# Which change of anneal drives a PbHfO₃ film out of its single-phase window?

**Question.** A PbHfO₃ film is held at 1000 K under PbO vapour. The vapour comes from a separate bed of solid PbO at 950 K. Starting each time from this anneal, one condition is changed:

- **A.** The film is heated by 30 K.
- **B.** The PbO source is cooled by 30 K.
- **C.** The film is clamped to a substrate with an equibiaxial misfit strain of 2 %.
- **D.** The PbO in the source is replaced by a powder mixture of PbHfO₃ and HfO₂.

In which direction does each change push the film, and is the film still single phase at equilibrium?

## The window

**Conventions.** $\Delta G_f$ is the molar free energy of the reaction PbO(s) + HfO₂(s) → PbHfO₃(s). $p_0(T)$ is the vapour pressure over pure solid PbO at temperature $T$, and $p$ is the partial pressure of PbO at the film.

**Premises.**

- The vapour is an ideal gas of PbO molecules.
- PbHfO₃ is a line compound, HfO₂ does not evaporate, and no condensed phase other than PbO, HfO₂ and PbHfO₃ forms.
- The free energies of the solids do not depend on gas pressure.
- The source fixes $p$, which is the same at source and film.

The vapour sets the chemical potential of PbO:

$$\mu = G_{\mathrm{PbO}} + RT\ln\frac{p}{p_0}.$$

The film exchanges PbO with the vapour but keeps its HfO₂. Its equilibrium state therefore minimises $\Omega = G - n_{\mathrm{PbO}}\,\mu$ per mole of HfO₂. For the two candidate phases,

$$\Omega_{\mathrm{HfO_2}} = G_{\mathrm{HfO_2}},\qquad
\Omega_{\mathrm{PbHfO_3}} = G_{\mathrm{HfO_2}} + \Delta G_f - RT\ln\frac{p}{p_0}.$$

The compound has the lower value if $RT\ln(p/p_0) > \Delta G_f$. Each further mole of PbO, condensed as a separate solid, adds $G_{\mathrm{PbO}}-\mu = -RT\ln(p/p_0)$ to $\Omega$. That is a cost as long as $p<p_0$. The film is single-phase PbHfO₃ when both conditions hold:

$$\boxed{\,p_0\,e^{\Delta G_f/RT} < p < p_0\,}\qquad(\Delta G_f<0).$$

Below the lower edge $p_{\mathrm{lo}} = p_0e^{\Delta G_f/RT}$ the film loses its PbO and HfO₂ remains. Above $p_0$, solid PbO condenses. As $\Delta G_f$ rises to zero the edges meet and the window closes.

Two logarithmic margins measure the distance to the edges:

$$m = \ln\frac{p}{p_{\mathrm{lo}}},\qquad u=\ln\frac{p_0}{p},\qquad m+u = -\frac{\Delta G_f}{RT}.$$

Both must be positive. Their sum is the logarithmic width of the window.

## The starting anneal

The numbers below belong to a model of the anneal, with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $p_0$ at 1000 K | 1 Pa |
| Sublimation enthalpy of PbO, $\Delta H_s$ | 250 kJ/mol |
| Formation enthalpy from the solid oxides, $\Delta H_f$ | −15 kJ/mol |
| Formation entropy from the solid oxides, $\Delta S_f$ | 5 J/(mol K) |

The enthalpies and the entropy are taken as independent of temperature. With $T_0$ the starting film temperature,

$$\ln\frac{p_0(T)}{p_0(T_0)} = -\frac{\Delta H_s}{R}\left(\frac1T-\frac1{T_0}\right),\qquad
\Delta G_f = \Delta H_f - T\Delta S_f .$$

At 1000 K, $\Delta G_f$ is −20 kJ/mol. The window runs from 0.0902 Pa to 1 Pa. The source at $T_s$ = 950 K supplies $p = p_0(T_s)$ = 0.205 Pa, which lies inside. The margins are $m$ = 0.823 and $u$ = 1.58.

A change that costs more than 0.823 in $m$ makes the film decompose. A change that costs more than 1.58 in $u$ makes PbO condense.

## A. Heating the film

**Reasoning.** The source is untouched, so $p$ stays put while the edges move. The upper edge rises because sublimation absorbs heat. The lower edge is the equilibrium pressure of

PbHfO₃(s) → HfO₂(s) + PbO(g),

which absorbs $\Delta H_s-\Delta H_f$. As $\Delta H_f$ is negative, this is more than $\Delta H_s$, and the lower edge rises by a larger factor than the upper one. Heating pushes the film towards loss of PbO. The rate is

$$\frac{d\ln p_{\mathrm{lo}}}{dT} = \frac{\Delta H_s-\Delta H_f}{RT^2},$$

or 0.0319 per kelvin at the start. Over 30 K this gives a shift of about 0.956, more than the available 0.823. The prediction is decomposition.

**Calculation.** Integrated from $T_0$ to $T_1$ = 1030 K, the shift is

$$\ln\frac{p_{\mathrm{lo}}(T_1)}{p_{\mathrm{lo}}(T_0)} = \frac{\Delta H_s-\Delta H_f}{R}\left(\frac1{T_0}-\frac1{T_1}\right),$$

which equals 0.928. The lower edge is now at 0.228 Pa, above the supplied 0.205 Pa. The equilibrium film is HfO₂.

The highest film temperature this source can support follows from setting the shift equal to $m$:

$$\frac1{T_x} = \frac1{T_0}-\frac{R\,m}{\Delta H_s-\Delta H_f}.$$

It is 1026.5 K. Cooling the film instead lowers $p_0$ until it meets $p$ at $T=T_s$. With the source fixed, the film is single phase between 950 K and 1026.5 K.

**Two meanings of width.** The logarithmic width obeys

$$\frac{d}{dT}\left(-\frac{\Delta G_f}{RT}\right)=\frac{\Delta H_f}{RT^2}<0,$$

so it shrinks on heating, here from 2.41 to 2.35. The width in pascals grows, from 0.910 Pa to 2.17 Pa, because the upper edge rises by more pascals than the lower one. The film still decomposes, since the window has moved away from the fixed $p$.

Both edges of the window are compared with the supplied pressure $p$ as the film temperature varies, for an unstrained film and a pure PbO source held at 950 K. The edges rise with temperature while $p$ stays level, so $p$ lies inside the window only between its crossing with the upper edge at $T_s$ and its crossing with the lower edge at $T_x$ = 1026.5 K.

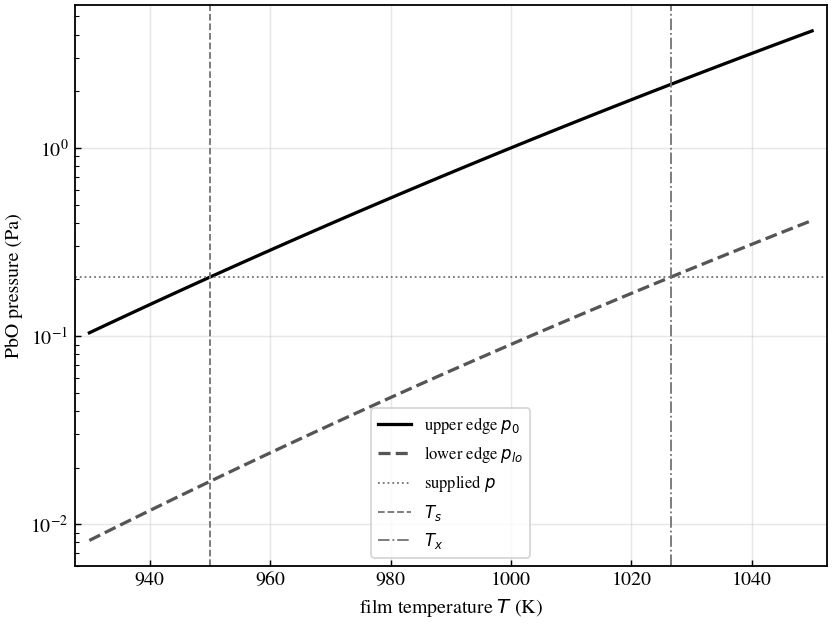

## B. Cooling the source

**Reasoning.** Now the edges stay put and $p$ falls. The film is again pushed towards loss of PbO. The rate is $\Delta H_s/(RT_s^2)$, or 0.0333 per kelvin, and 30 K costs about 0.999 of the lower margin. The prediction is decomposition.

**Calculation.** With the source at 920 K, $\ln p$ falls by 1.03, and $p$ becomes 0.0732 Pa. This is below the lower edge at 0.0902 Pa, so the equilibrium film is HfO₂.

The lowest permitted source temperature follows from $p_0(T_s)=p_{\mathrm{lo}}(T_0)$. Inserting the vapour-pressure law gives

$$\frac{\Delta H_s}{R}\left(\frac1{T_s}-\frac1{T_0}\right) = -\frac{\Delta G_f}{RT_0}
\quad\Rightarrow\quad
T_{s,\min}=\frac{T_0}{1-\Delta G_f(T_0)/\Delta H_s}.$$

In the model this is 925.9 K. The upper limit is $T_s=T_0$, where $p$ reaches $p_0$. A pure PbO source must therefore be colder than the film, but no colder than $T_{s,\min}$.

## C. Clamping the film

**Reasoning.** Elastic energy raises the free energy of the compound. Let the HfO₂ left by decomposition and any condensed PbO be free of stress. Then $\Delta G_f$ is replaced by $\Delta G_f+g$, where $g>0$ is the elastic energy per mole of compound. The lower edge rises by a factor $e^{g/RT}$. The upper edge does not move, since it compares solid PbO with its vapour. Tension and compression act alike, because $g$ is quadratic in strain.

**Calculation.** For a linear elastic film that is elastically isotropic in its plane and has a free top surface, the in-plane stress is $\sigma=M\epsilon$ in both directions, with $M$ the biaxial modulus. The work per volume is

$$\int_0^{\epsilon}2M\epsilon'\,d\epsilon' = M\epsilon^2,\qquad g=V_mM\epsilon^2 .$$

With an assumed molar volume $V_m$ of 42 cm³/mol and an assumed $M$ of 200 GPa, a strain of 2 % gives $g$ = 3.36 kJ/mol. The lower edge rises by a factor 1.50 to 0.135 Pa. The supplied 0.205 Pa is still above it, so the film remains single phase with $m$ reduced to 0.419.

Two larger strains mark different limits:

- At $\epsilon=\sqrt{RT_0m/(V_mM)}$ = 2.85 %, the lower edge reaches the present $p$. A higher $p$ below $p_0$ can still restore the single phase.
- At $\epsilon=\sqrt{-\Delta G_f/(V_mM)}$ = 4.88 %, the lower edge reaches $p_0$. The window is closed, and no PbO pressure gives a single-phase film.

## D. Replacing the PbO source by PbHfO₃ + HfO₂

**Reasoning.** While both phases are present, a stress-free two-phase powder holds the vapour at the lower edge for its own temperature, $p=p_{\mathrm{lo}}(T_s)$. The lower edge rises with temperature and the source is colder than the film. The source therefore supplies less than the film needs, and the film decomposes.

**Calculation.** Compared with pure PbO at the same $T_s$, $\ln p$ changes by $\Delta G_f(T_s)/RT_s$ = −2.50. The pressure drops to 0.0169 Pa, and the margin becomes

$$m = -\frac{\Delta H_s-\Delta H_f}{R}\left(\frac1{T_s}-\frac1{T_0}\right),$$

which is −1.68. The equilibrium film is HfO₂.

This source has to be hotter than the film. Its upper limit is reached when $p_{\mathrm{lo}}(T_s)=p_0(T_0)$:

$$T_{s,\max}=\frac{T_0}{1+\Delta G_f(T_0)/(\Delta H_s-\Delta H_f)}.$$

For an unstrained film at 1000 K, the two-phase source works between 1000 K and 1081.6 K.

## Summary of the responses

| Change | What moves | Lower margin $m$ | Upper margin $u$ | Equilibrium film |
|---|---|---|---|---|
| None | – | 0.823 | 1.58 | PbHfO₃ |
| A. Film hotter by 30 K | both edges up | −0.105 | 2.46 | HfO₂ |
| B. Source colder by 30 K | $p$ down | −0.209 | 2.61 | HfO₂ |
| C. Strain of 2 % | lower edge up | 0.419 | 1.58 | PbHfO₃ |
| D. Two-phase source | $p$ down | −1.68 | 4.08 | HfO₂ |

The supplied pressure and both edges are all proportional to $p_0(T_0)$. Another value of this parameter rescales every pressure on the page but leaves every margin, limiting temperature and limiting strain unchanged.